# Wall adsorption limits cycle purging: water in a hydrogen chloride line

A cycle purge fills a line with dry gas, holds it closed, and vents it. Suppose the hold brings the wall to equilibrium with $H$ times as much water as the gas, and the vent lowers the pressure to a fraction $r$ of its starting value before the wall exchanges any water. One cycle then leaves the fraction

$$
f=\frac{H+r}{H+1} \tag{1}
$$

of the total water in the line. As $r\to0$, $f$ falls to the floor $H/(H+1)$. To go below that floor, water has to desorb while the line is open to the pump. Route 1 derives this from an inventory balance, and Route 2 from the random history of a single molecule.

## Model and conventions

The model is a stainless steel hydrogen chloride line, isolated from its cylinder and purged with nitrogen. It has volume $V$, wall area $A$ and temperature $T$. Both routes use four premises:

1. The gas is ideal, well mixed and at temperature $T$ throughout. Pressures are absolute.
2. Water is a trace. The carrier gas sets the pressure and does not adsorb.
3. The nitrogen brings in no water, and there is no leak and no backflow from the vent.
4. Water is either in the gas or reversibly adsorbed on the wall. It neither reacts nor condenses, and its binding does not depend on the nitrogen pressure or on residual hydrogen chloride.

A cycle consists of a fill to $P_\mathrm{hi}$, a closed hold of length $t_h$, and a vent of length $t_v$ that ends at $P_\mathrm{lo}=rP_\mathrm{hi}$, with $0<r<1$. Any time spent on the pump at low pressure counts as part of $t_v$.

## Route 1: inventory balance

**Step 1. Partition at the end of the hold.** Let $c$ be the number of water molecules per unit gas volume. Take a linear isotherm, so that at equilibrium the number per unit wall area is $Kc$, where the constant $K$ is a length. The gas and wall inventories are $N_g=cV$ and $N_w=KcA$, and their ratio is

$$
H=\frac{N_w}{N_g}=\frac{KA}{V}.
$$

A total inventory $N=N_g+N_w$ therefore divides as

$$
N_g=\frac{N}{1+H},\qquad N_w=\frac{HN}{1+H}.
$$

**Step 2. Vent.** Take the wall inventory as frozen during the vent. Let $n$ count gas molecules of all kinds, and let primes mark values at the end of the vent. The gas that leaves has the composition of the gas that stays, so

$$
dN_g=\frac{N_g}{n}\,dn
\quad\Longrightarrow\quad
\frac{N_g'}{N_g}=\frac{n'}{n}=\frac{P_\mathrm{lo}}{P_\mathrm{hi}}=r.
$$

The third ratio follows from the ideal gas law at fixed $V$ and $T$.

**Step 3. Add the two inventories.** The water left in the line is

$$
N'=N_w+rN_g=\frac{H+r}{H+1}\,N,
$$

which is Eq. (1).

**Step 4. Repeat.** The next fill adds no water, and the next hold redistributes $N'$ with the same $H$. By induction, $j$ cycles leave $N_j=f^jN_0$ of an initial inventory $N_0$. Reaching a residual fraction $\eta<1$ takes the smallest whole number of cycles with

$$
j\ge\frac{\ln(1/\eta)}{\ln(1/f)}. \tag{2}
$$

**Consequences.** The fraction removed per cycle is

$$
1-f=\frac{1-r}{1+H}.
$$

Replacing a vent to $r$ by a perfect vacuum multiplies this removal by $1/(1-r)$ and no more. Since $f>H/(H+1)$ and $\ln(1+1/H)<1/H$, the cycle count exceeds $H\ln(1/\eta)$ at every vent pressure.

The gas inventory drops to $rN_g$ in the vent and recovers to $fN_g$ in the following hold. The recovery is positive, because $f-r=H(1-r)/(1+H)$. A gas sample taken after the refill but before the wall has responded thus overstates the progress of the purge.

## Route 2: the history of one molecule

**Step 1. Jump rates.** Let each water molecule jump at random, independently of the others, from gas to wall at a constant rate $k_a$ and from wall to gas at a constant rate $k_d$. With the valve closed, its probability $p$ of being in the gas obeys

$$
\frac{dp}{dt}=-k_ap+k_d(1-p).
$$

The solution is

$$
p(t)=p_\infty+\left[p(0)-p_\infty\right]e^{-(k_a+k_d)t},\qquad p_\infty=\frac{k_d}{k_a+k_d}.
$$

In the limit $(k_a+k_d)t_h\to\infty$, the hold ends with $p=p_\infty$ whatever the starting state. The ratio of the mean wall inventory to the mean gas inventory is then $k_a/k_d$ for any number of molecules. This is a linear isotherm, with $H=k_a/k_d$ and $p_\infty=1/(1+H)$.

**Step 2. Survival during the vent.** Let the vent withdraw gas at a constant volume rate $S$, and put $s=S/V$. A molecule in the gas is removed at rate $s$, and one on the wall is not removed. The carrier pressure obeys $dP/dt=-sP$, so $r=e^{-st_v}$.

Draw a history of jumps over the time $t_v$ as though there were no pump, and let $u$ be the fraction of that time spent in the gas. With the pump acting, a molecule following this history survives with probability $e^{-sut_v}=r^u$. The survival probability for a vent of any length is the average over histories,

$$
F=\langle r^u\rangle .
$$

The histories start from the stationary state, so the probability of being in the gas is $p_\infty$ at every instant. Hence $\langle u\rangle=1/(1+H)$.

**Step 3. Separate the linear part.** Write

$$
r^u=1-(1-r)u-\Delta(u).
$$

The function $r^u$ is convex, and $1-(1-r)u$ is its chord between $u=0$ and $u=1$. The gap $\Delta$ is therefore non-negative and vanishes at both ends. Curve and chord both lie between $r$ and 1, so $\Delta\le1-r$. Averaging gives

$$
F=1-\frac{1-r}{1+H}-\langle\Delta\rangle=\frac{H+r}{H+1}-\langle\Delta\rangle .
$$

**Step 4. Bound the remainder.** A history without a jump has $u=0$ or $u=1$ and contributes nothing to $\langle\Delta\rangle$. The probability of at least one jump cannot exceed the mean number of jumps, which is

$$
\left[k_ap_\infty+k_d(1-p_\infty)\right]t_v=\frac{2k_at_v}{1+H}.
$$

Multiplying this by the bound $1-r$ on $\Delta$ yields

$$
0\le f-F\le 2k_at_v\,(1-f). \tag{3}
$$

As $k_at_v\to0$ at fixed $r$, $F$ tends to $f$, which is Eq. (1). Each long hold resets a surviving molecule to $p_\infty$, so it survives $j$ cycles with probability $F^j\to f^j$.

**Step 5. Going below the floor.** A molecule starts the vent on the wall with probability $H/(1+H)$ and stays there throughout with probability $e^{-k_dt_v}$. All such molecules survive, so

$$
F\ge\frac{H}{H+1}\,e^{-k_dt_v}. \tag{4}
$$

Every other history spends some time in the gas, and its survival probability tends to zero as $s\to\infty$ at fixed $t_v$. Equation (4) becomes an equality in that limit. Without desorption during the vent the exponential equals 1, and no pump speed takes $F$ below $H/(H+1)$. Desorption behind a closed valve moves water from wall to gas and leaves the total unchanged.

**Step 6. Evaluate $F$ for a finite vent.** The probabilities $g$ and $w$ of being still in the line, in the gas and on the wall respectively, obey

$$
\dot g=-(k_a+s)g+k_dw,\qquad \dot w=k_ag-k_dw .
$$

The two decay rates $\mu_1<\mu_2$ of this system are the roots of $\mu^2-(k_a+k_d+s)\mu+k_ds=0$. The sum $F=g+w$ starts at 1 with slope $-s_0$, where $s_0=s/(1+H)$. These conditions give

$$
F=\frac{(\mu_2-s_0)e^{-\mu_1t_v}-(\mu_1-s_0)e^{-\mu_2t_v}}{\mu_2-\mu_1}. \tag{5}
$$

## Numbers for a model line

Take a tube of inner diameter $d$ = 4 mm, for which the cylindrical wall gives $A/V=4/d$. An assumed adsorption length $K$ = 50 mm makes $H$ = 50. All results below belong to this model wall.

The line is filled to 500 kPa, and the target is $\eta$ = 0.01. Equations (1) and (2) give:

| $P_\mathrm{lo}$ (kPa) | $r$ | $f$ | Cycles needed | Cycles if $H=0$ |
|---|---|---|---|---|
| 100 | 0.2 | 0.98431 | 292 | 3 |
| 10 | 0.02 | 0.98078 | 238 | 2 |
| 1 | 0.002 | 0.98043 | 234 | 1 |
| $\to0$ | $\to0$ | 0.98039 | 233 | 1 |

For the kinetics, assume $k_d$ = 0.001 s⁻¹, so that $k_a=Hk_d$ = 0.050 s⁻¹. A hold of 300 s multiplies any departure from equilibrium by 2.3 × 10⁻⁷.

A vent to 10 kPa in 0.5 s corresponds to a pumping rate $s$ of 7.82 s⁻¹, and Eq. (5) gives $F$ = 0.98053. The removal exceeds $1-f$ by 1.3 %, within the 5.0 % allowed by Eq. (3).

Keeping the same pump on the line for 600 s gives $F$ = 0.540, below the floor of 0.980 and above the bound of 0.538 from Eq. (4). This one long vent removes as much as 32 frozen-wall cycles to 10 kPa. By Eq. (4), no pump reaches the target in a single vent shorter than $k_d^{-1}\ln\{H/[(H+1)\eta]\}$ = 4590 s.

## What each route assumes

Beyond the four shared premises, the routes take and derive different things:

| Item | Route 1 | Route 2 |
|---|---|---|
| Linear isotherm | Premise | Derived from independent molecules with constant rates |
| Equilibrium after the hold | Premise | Limit $(k_a+k_d)t_h\to\infty$ |
| Frozen wall during the vent | Premise | Limit $k_at_v\to0$ at fixed $H$, with $f-F$ bounded by Eq. (3) |
| Exchange kinetics | No rate law needed | First order, with one kind of wall state |
| Pumping | Any pressure history from $P_\mathrm{hi}$ to $P_\mathrm{lo}$ | Constant volume rate |
| Meaning of $f$ | Ratio of inventories | Survival probability of a molecule |

Route 1 uses linearity to make $H$ the same in every cycle. Its Step 3 holds for any isotherm if $H$ is read as the wall-to-gas ratio at the start of that vent.

Route 1 uses constant temperature during the vent to turn a ratio of amounts into a ratio of pressures. If the gas has instead cooled to $T_\mathrm{lo}$ when the valve closes, and returns to $T$ in the hold, Eq. (1) holds with $r=(P_\mathrm{lo}/P_\mathrm{hi})(T/T_\mathrm{lo})$. Cooling then raises $f$ at a given pressure ratio and leaves the floor unchanged.

Route 2 needs $k_a$ and $k_d$ to keep their values through the whole cycle. With that premise, Eq. (3) shows that the removal per cycle $1-F$ exceeds $1-f$ by a relative amount of at most $2k_at_v$, and Eqs. (4) and (5) cover vents of any length.

The vent length $t_v$ is varied in the plot of $1-F$ for the model line ($H$ = 50, $k_d$ = 0.001 s⁻¹), with the pumping rate adjusted so that each vent runs from 500 kPa to 100, 10 or 1 kPa. For $k_at_v\ll1$ the removal stays at the frozen-wall value $1-f$, which cannot exceed $1/(1+H)$ = 0.0196. In longer vents desorption carries it past that limit, but at a fixed end pressure it levels off again, far below the bound that Eq. (4) sets for an infinitely fast pump.

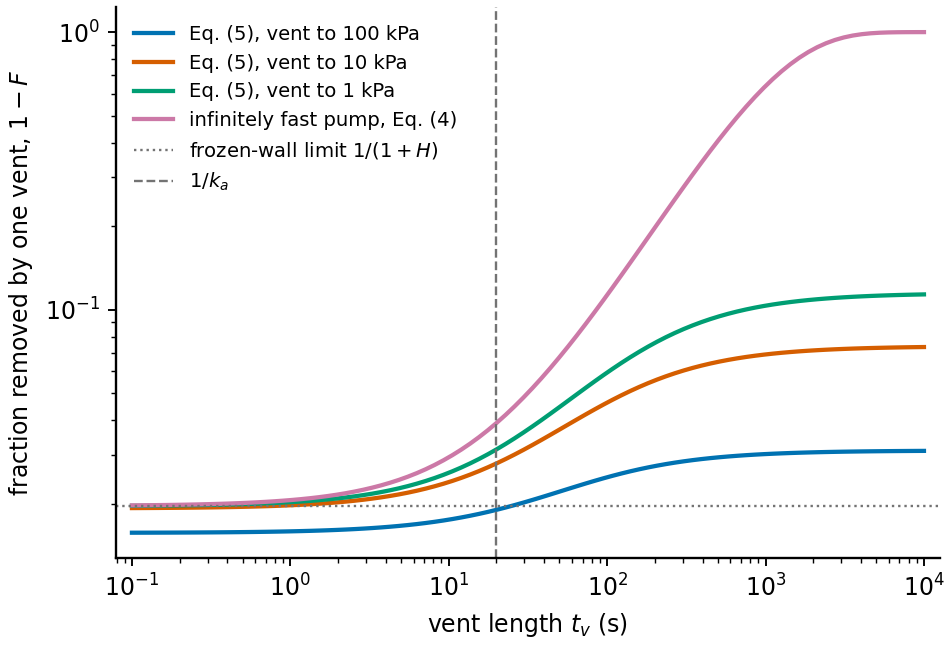

